Critical island size and energies from island densities: Si on Si(001)

Six island densities, taken at one coverage, are used to infer the critical size i in two temperature windows, the diffusion barrier E_d and the binding energy E_i of the critical cluster.

CONVENTIONS

Densities are numbers per surface site, and 1 ML is one atom per site. The flux F is in ML/s, the coverage is θ = Ft, and D is in site areas per second. A cluster of i atoms is critical if adding one atom makes it stable. E_i ≥ 0 is the energy needed to split the critical cluster into i separate adatoms, so E₁ = 0.

MODEL

Diffusion on Si(001) is represented by one effective isotropic coefficient, D = D₀ exp(−E_d/kT), with the same D₀ and E_d in both windows. The other premises are:

- Condensation is complete: no adatom desorbs.
- Stable islands neither dissociate nor coalesce, and steps capture no adatoms.
- Capture numbers σ (stable islands) and σ_i (critical clusters) are constant.
- Capture by stable islands balances the flux: F = σDn₁N, where n₁ is the adatom density and N the density of stable islands.
- Subcritical and critical clusters are in Walton equilibrium with the adatoms: n_i = C_i n₁^i exp(E_i/kT), with a constant C_i.

An island forms when a critical cluster captures an adatom:

dN/dt = σ_i D n₁ n_i

Inserting n₁ = F/(σDN) and n_i gives

N^(i+1) dN/dt = κ_i F (F/D)^i exp(E_i/kT), κ_i = σ_i C_i/σ^(i+1)

Integrating from N = 0 at t = 0, with the flux balance applied from the start, gives

N^(i+2) = (i+2) κ_i θ (F/D)^i exp(E_i/kT)

Hence

N ∝ θ^(1/(i+2)) (F/D)^(i/(i+2)) exp[E_i/((i+2)kT)]

Two slopes at fixed θ follow:

χ = ∂ln N/∂ln F = i/(i+2) at fixed T
E_N = ∂ln N/∂(1/kT) = (iE_d + E_i)/(i+2) at fixed F

The second slope includes the temperature dependence of D.

DATA

The values are made for this exercise and rounded as data are. All belong to θ = 0.1 ML.

Series A
A1: T = 500 K, F = 0.01 ML/s, N = 7.5 × 10⁻⁴
A2: T = 500 K, F = 0.1 ML/s, N = 1.58 × 10⁻³
A3: T = 600 K, F = 0.01 ML/s, N = 3.1 × 10⁻⁴

Series B
B1: T = 800 K, F = 0.01 ML/s, N = 2.8 × 10⁻⁵
B2: T = 800 K, F = 0.1 ML/s, N = 1.13 × 10⁻⁴
B3: T = 900 K, F = 0.01 ML/s, N = 8.9 × 10⁻⁶

Each ln N has an independent standard error s = 0.03. Temperatures, fluxes and coverage are taken as free of error, and i as constant within a series.

STEP 1: CRITICAL SIZE

Within each series, points 1 and 2 differ in flux alone:

χ = ln(N₂/N₁)/ln(F₂/F₁), i = 2χ/(1−χ)

The two independent errors add in quadrature. Linearising i(χ) then gives

δχ = √2 s/ln(F₂/F₁), δi = 2δχ/(1−χ)²

Series A: χ = 0.324 ± 0.018, i = 0.96 ± 0.08
Series B: χ = 0.606 ± 0.018, i = 3.08 ± 0.24

The critical size is an integer. The exponents lie within one standard error of 1/3 and 3/5, and more than three standard errors from those of the neighbouring integers. The assignment is therefore i = 1 in series A and i = 3 in series B. With these integers fixed, δχ does not enter the energies.

The flux exponent χ = i/(i+2) at fixed temperature and coverage is plotted against the critical size i, with points at integer i and horizontal lines at the values inferred from series A (500 K) and series B (800 K), both at θ = 0.1 ML. The line of series A passes close to the point for i = 1, that of series B close to the point for i = 3. The curve flattens as i grows, so the same δχ gives a larger δi in series B.

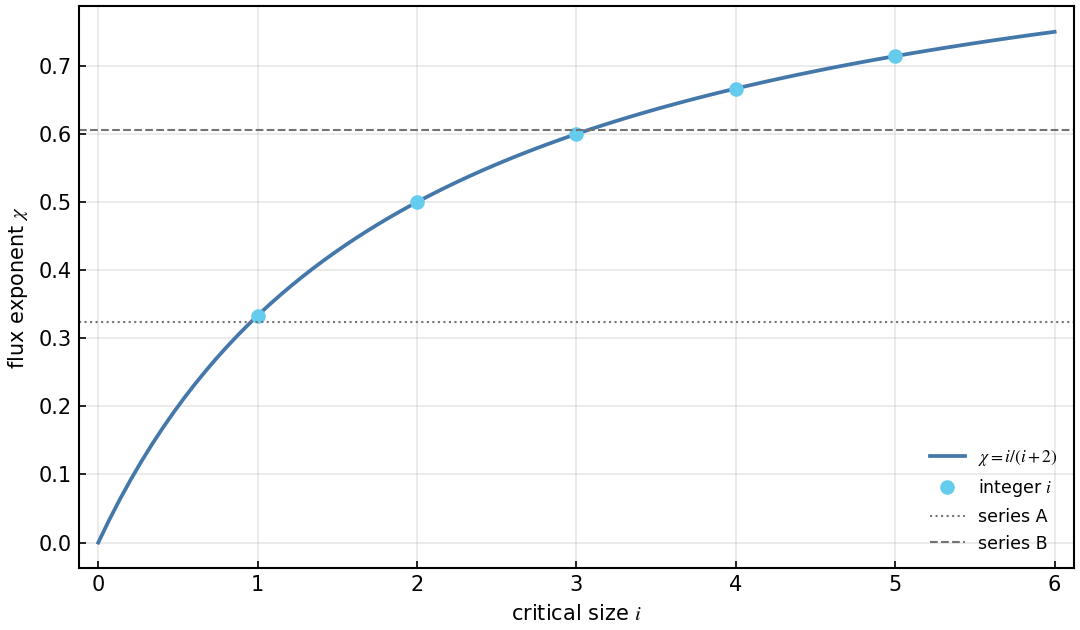

STEP 2: ENERGIES

Points 1 and 3 differ in temperature alone. With Δ = 1/(kT₁) − 1/(kT₃),

E_N = ln(N₁/N₃)/Δ, δE_N = √2 s/Δ

Series A: E_A = 0.228 ± 0.011 eV
Series B: E_B = 0.711 ± 0.026 eV

For i = 1, E₁ = 0 and E_A = E_d/3. For i = 3, E_B = (3E_d + E₃)/5. Therefore

E_d = 3E_A = 0.685 ± 0.033 eV
E₃ = 5E_B − 9E_A = 1.50 ± 0.16 eV

STEP 3: HOW THE ERRORS CARRY THROUGH

E_A and E_B share no data point, so their errors are independent:

(δE_d)² = 9(δE_A)²
(δE₃)² = 25(δE_B)² + 81(δE_A)²
cov(E_d, E₃) = −27(δE_A)² = −3(δE_d)²

For a given E_B, too high a barrier from series A yields too low a binding energy E₃. In the sum 3E_d + E₃ = 5E_B the errors of series A cancel. The sum is 3.56 ± 0.13 eV, with a smaller error than E₃ itself.

A factor common to all six densities cancels in every ratio and changes none of the inferred values.

CHECK AGAINST A WRONG READING

Dropping E₃ from series B would give E_d = 5E_B/3 = 1.19 eV. This exceeds the barrier from series A by E₃/3. Since E₃ is more than three times its standard error, the data do not support dropping it under the stated premises.